TWO-BEAM DECHANNELLING AND INVERSION OF A DISPLACED-ATOM PROFILE

QUESTION

A collimated He⁺ beam enters a silicon crystal along a crystal axis. Backscattering from Si atoms is recorded for a randomly oriented crystal, for an aligned unimplanted reference, and for an aligned crystal implanted with As. The implantation has displaced Si atoms with the unknown number density nD(z), where z is the depth below the surface.

(a) Find the random fraction of the beam in the implanted crystal.
(b) Express the measured yield through this fraction and nD.
(c) Eliminate the unknown fraction and obtain nD explicitly from the measured yields.
(d) State when the result is a possible density, and find the total number of displaced atoms per area.
(e) Determine how the result changes with the dechannelling cross-section.
(f) Give the inversion for data recorded in slabs.
(g) Evaluate a model of As-implanted silicon.

NOTATION

χV(z) is the aligned yield of the reference divided by the random yield from the same depth. χD(z) is the same ratio for the implanted crystal. χR(z) is the fraction of the ions in the implanted crystal that belong to the random group at depth z. N is the number density of all Si atoms, displaced or not. σD is the dechannelling cross-section of one displaced atom, and f is the direct-scattering factor defined in premise 5.

PREMISES

1. Two groups. At each depth an ion belongs either to a channelled group or to a random group. The two fractions add up to 1.

2. One-way transfer. Ions pass from the channelled to the random group and do not return.

3. Independent causes of transfer. In a path dz a channelled ion is transferred with probability μV(z) dz by the processes present in the reference, and with probability σD nD(z) dz by displaced atoms. The function μV is the same in both crystals and has a finite integral over the analysed depth. The cross-section σD is positive and does not depend on depth.

4. Scattering of random ions. A random ion has the same backscattering probability per atom for every Si atom. Displacement leaves the total density N unchanged and uniform.

5. Scattering of channelled ions. A channelled ion is not backscattered by atoms on lattice sites. A displaced atom backscatters it with f times the probability that holds for a random ion. Let φ(ρ) be the channelled flux at transverse position ρ, divided by its mean over the channel area, and let p(ρ) be the normalised distribution of displaced atoms over that area. Then

f = ∫ φ(ρ) p(ρ) d²ρ.

Both functions are taken as independent of depth, so f is a positive constant. For a uniform p the integral is the mean of φ, which gives f = 1.

6. Common scales. Ion dose, detection efficiency, scattering cross-section at a given depth, and the relation between energy and depth are the same in the three measurements. The Si signal is separated from the As signal, and As atoms cause no transfer.

7. Entrance. Implantation does not change the fraction transmitted into the channelled group at the surface. Thus χR(0) = χV(0) < 1.

SOLUTION

(a) Random fraction

Consider the reference first. It has no displaced atoms, so by premise 5 its channelled group gives no backscattering. By premise 4 its random group gives the random yield multiplied by the size of the group. The measured ratio χV is therefore equal to the random fraction of the reference.

In a path dz the channelled fraction 1 − χV loses the share μV dz. Premise 2 excludes a return term, so

dχV/dz = μV (1 − χV).   (1)

Integration gives

1 − χV(z) = [1 − χV(0)] exp[−∫₀ᶻ μV(s) ds].

The integral is finite and χV(0) < 1. Hence 1 − χV is positive throughout the analysed depth, and division by it is allowed.

In the implanted crystal the two transfer probabilities add to first order in dz:

dχR/dz = (μV + σD nD)(1 − χR).   (2)

Define the survival ratio

S(z) = [1 − χR(z)]/[1 − χV(z)].   (3)

It compares the channelled fractions in the two crystals. Its derivative is

dS/dz = −(dχR/dz)/(1 − χV) + (1 − χR)(dχV/dz)/(1 − χV)².

Insert (2) in the first term and (1) in the second:

dS/dz = −(μV + σD nD) S + μV S = −σD nD S.   (4)

The reference dechannelling has cancelled. Premise 7 gives S(0) = 1, and integration of (4) gives

S(z) = exp[−σD ∫₀ᶻ nD(s) ds].   (5)

With definition (3) the random fraction is

χR(z) = 1 − [1 − χV(z)] exp[−∫₀ᶻ σD nD(s) ds].   (6)

The exponent contains the displaced atoms between the surface and z. Atoms deeper than z do not affect χR(z).

(b) Measured yield

Let C dz be the number of detected ions per unit atomic density from a layer of thickness dz under random incidence. By premise 6 the same C applies to all three measurements at a given depth. The contributions are

random incidence: C N dz,
random group, aligned incidence: C χR N dz,
channelled group, aligned incidence: C (1 − χR) f nD dz.

The random group meets all N atoms per volume, including the displaced ones. The channelled group contributes through displaced atoms alone. Division of the aligned sum by the random yield gives

χD = χR + (1 − χR) f nD/N.   (7)

The first term is scattering of ions already dechannelled. The second is direct scattering of channelled ions. Since 1 − χR = (1 − χV) S is positive, (7) can be solved for the density:

nD/N = (χD − χR)/[f (1 − χR)].   (8)

Equation (8) still contains the unknown profile on its right-hand side, because χR depends on nD through (6). The next part removes this dependence.

(c) Explicit inversion

Subtract both sides of (7) from 1:

1 − χD = (1 − χR)(1 − f nD/N).

Divide by 1 − χV and define the measured ratio

r(z) = [1 − χD(z)]/[1 − χV(z)].   (9)

With (3) this becomes

r = S (1 − f nD/N).   (10)

Therefore

nD = (N/f)(1 − r/S).   (11)

Insert (11) in (4) and define κ = σD N/f, which has the dimension of an inverse length:

dS/dz = −σD (N/f)(1 − r/S) S = −κ (S − r).   (12)

The product nD S has become linear in S. The data r(z) are known, so (12) is a linear first-order equation with one unknown function. Let r be bounded and piecewise continuous. Multiply by exp(κz):

d[exp(κz) S]/dz = κ exp(κz) r(z).

Integrate from 0 to z with S(0) = 1:

S(z) = exp(−κz) [1 + κ ∫₀ᶻ exp(κs) r(s) ds].   (13)

Equations (9), (11) and (13) give nD directly from χV and χD. The integration leaves no free constant, so at most one profile agrees with the data, apart from values at isolated jumps of r.

It remains to show that this profile reproduces the data. Take data with χD ≤ 1. Then r ≥ 0, and (13) gives S > 0, so (11) is defined. From (11) and (12),

σD nD = κ (1 − r/S) = −(dS/dz)/S.

Its integral returns (5), and hence the random fraction (6). Equation (11) also returns (10), which is equivalent to the yield equation (7). Both model equations are thus satisfied.

(d) Admissible data and areal density

Write (13) as

S(z) = exp(−κz) + ∫₀ᶻ κ exp[−κ(z − s)] r(s) ds.   (14)

The weights are positive and their sum is

exp(−κz) + [1 − exp(−κz)] = 1.

Thus S(z) is a weighted mean of the entrance value 1 and the values of r at smaller depths. Equation (11) gives nD(z) ≥ 0 exactly when r(z) ≤ S(z). A measured r above this mean would require a negative density.

The other bound, nD ≤ N, requires 1 − r/S ≤ f, or r ≥ (1 − f)S. For f ≥ 1 this follows from r ≥ 0.

The number of displaced atoms per area between the surface and z follows from (5):

D(z) = ∫₀ᶻ nD(s) ds = −(1/σD) ln S(z).   (15)

At a depth zb where nD(zb) = 0, equation (10) gives S(zb) = r(zb). Then

D(zb) = (1/σD) ln{[1 − χV(zb)]/[1 − χD(zb)]}.   (16)

At such a depth the areal density follows from the two yields at zb and σD, without knowledge of f.

(e) Influence of the dechannelling cross-section

Keep the data, N and f fixed, and let W = ∂S/∂κ. Differentiation of (12) with respect to κ gives

dW/dz = −κW − (S − r),   W(0) = 0.

The same integrating factor as before gives

W(z) = −∫₀ᶻ exp[−κ(z − s)] [S(s) − r(s)] ds.   (17)

For an admissible profile S − r ≥ 0, hence W ≤ 0. From (11),

∂nD/∂κ = (N/f) r W/S² ≤ 0.

Since κ is proportional to σD, a small increase of σD does not raise the inferred density at any depth. More of the measured yield is then assigned to ions dechannelled at smaller depths.

Setting σD = 0 gives S = 1 and the density

n₀ = (N/f)(1 − r) = N(χD − χV)/[f(1 − χV)].   (18)

This is the result of using the reference yield χV in place of χR. Its difference from the inverted density is

n₀ − nD = (N/f) r (1/S − 1).   (19)

For an admissible profile (4) gives S ≤ 1, so n₀ ≥ nD. Direct subtraction of the reference yield therefore cannot underestimate the density in this model.

(f) Data recorded in slabs

Divide the depth into slabs of equal thickness Δ. Let r have the constant value rᵢ in slab i, formed from the two yields recorded there. Let Sᵢ be the survival ratio at the lower edge of slab i, with S₀ = 1. If u is the distance from the upper edge of the slab, (12) has the solution

S(u) = rᵢ + (Sᵢ₋₁ − rᵢ) exp(−κu).   (20)

At u = Δ this gives the recursion

Sᵢ = rᵢ + (Sᵢ₋₁ − rᵢ) exp(−κΔ).   (21)

The calculation proceeds from the surface downwards. The density varies within a slab because S does. Its slab mean follows from the difference of (15) at the two edges:

n̄ᵢ = ln(Sᵢ₋₁/Sᵢ)/(σD Δ).   (22)

If rᵢ ≤ Sᵢ₋₁, then (20) gives S(u) ≥ rᵢ throughout the slab, and the density there is nowhere negative. This condition is checked at the upper edge of each slab.

(g) Numerical illustration

Consider a model of As-implanted silicon. The assumed parameters are N = 5 × 10²² cm⁻³, σD = 2 × 10⁻¹⁹ cm² and f = 1.2. Four slabs of thickness Δ = 60 nm have the following given yields, numbered from the surface:

Slab 1: χV = 0.030, χD = 0.150
Slab 2: χV = 0.032, χD = 0.420
Slab 3: χV = 0.034, χD = 0.350
Slab 4: χV = 0.036, χD = 0.120

The inverse length is κ = σD N/f = 0.833 µm⁻¹, and κΔ = 0.0500. Equations (9) and (21) give

Slab 1: r₁ = 0.8763, S₁ = 0.9940
Slab 2: r₂ = 0.5992, S₂ = 0.9747
Slab 3: r₃ = 0.6729, S₃ = 0.9600
Slab 4: r₄ = 0.9129, S₄ = 0.9577

Each rᵢ is smaller than Sᵢ₋₁, so the density is positive in all four slabs. Since f > 1 and all rᵢ are positive, it also stays below N. Equation (22) gives the slab means

Slab 1: n̄₁ = 5.04 × 10²¹ cm⁻³, n̄₁/N = 0.101
Slab 2: n̄₂ = 1.63 × 10²² cm⁻³, n̄₂/N = 0.326
Slab 3: n̄₃ = 1.27 × 10²² cm⁻³, n̄₃/N = 0.254
Slab 4: n̄₄ = 2.00 × 10²¹ cm⁻³, n̄₄/N = 0.0400

The largest mean density lies in slab 2. The total over the four slabs follows from (15):

D = −(1/σD) ln S₄ = 2.16 × 10¹⁷ cm⁻².

Direct subtraction of the reference yield, equation (18), would give 2.35 × 10¹⁷ cm⁻². This exceeds the inverted total by 8.59 per cent. In slab 4 the density from direct subtraction is 1.82 times the inverted slab mean. The correction in this slab includes the dechannelling accumulated in the three slabs above it.

The inferred density falls most in slab 4 and least in slab 1 as σD is raised. The curves show the slab means n̄ᵢ/N from (22) against σD, with the given yields, N = 5 × 10²² cm⁻³, f = 1.2 and Δ = 60 nm held fixed. Towards small σD they approach the values of direct subtraction, equation (18).

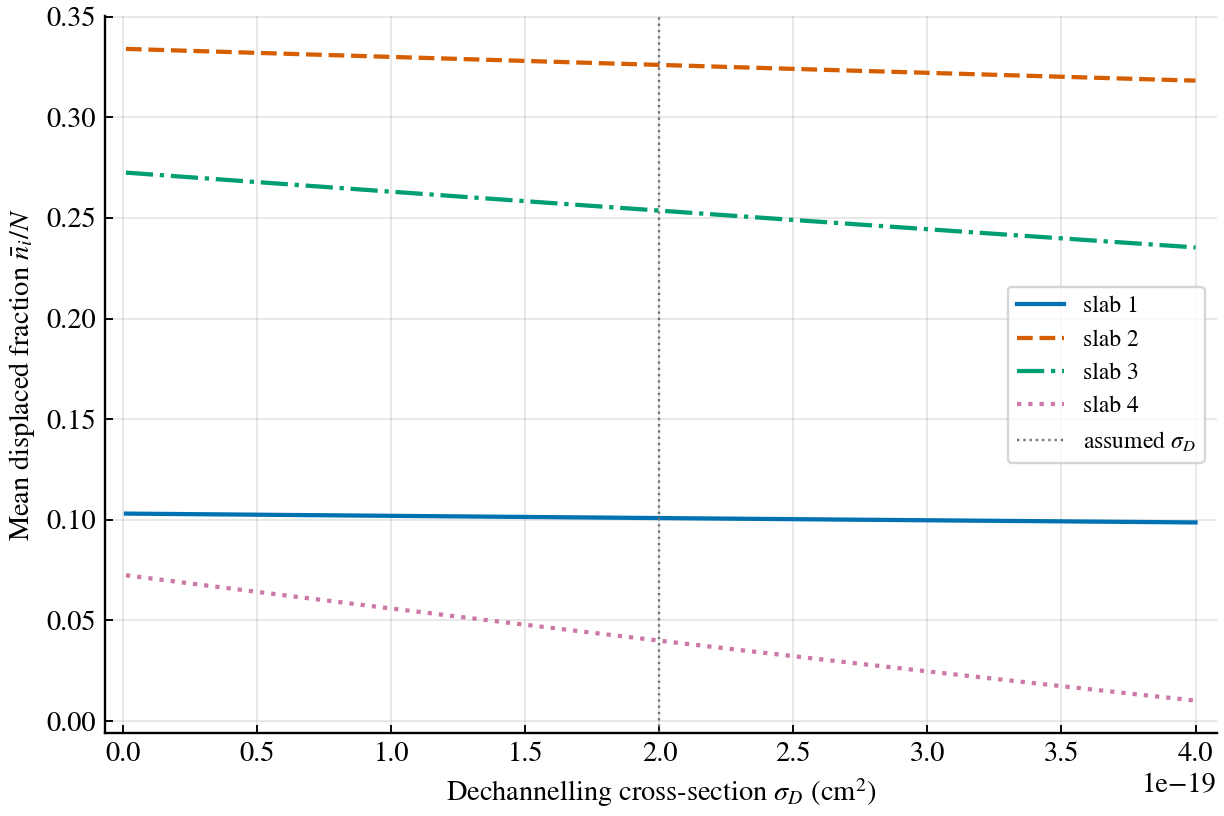

To check the inversion, insert the density in the forward equations at the middle of slab 2. Integration of the inferred profile down to this depth gives χR = 0.04728 by (6), with the χV of the slab. The local displaced fraction is nD/N = 0.3260 by (11). Equation (7) then gives

χD = χR + (1 − χR) f nD/N = 0.4200,

which reproduces the given yield of slab 2.

RESULT

The random fraction is (6), and the density is related to it by (8). With r from (9) and S from (13), the explicit profile is nD = (N/f)(1 − r/S). For the model of As-implanted silicon with the assumed parameters, the displaced Si atoms in the analysed depth number 2.16 × 10¹⁷ cm⁻².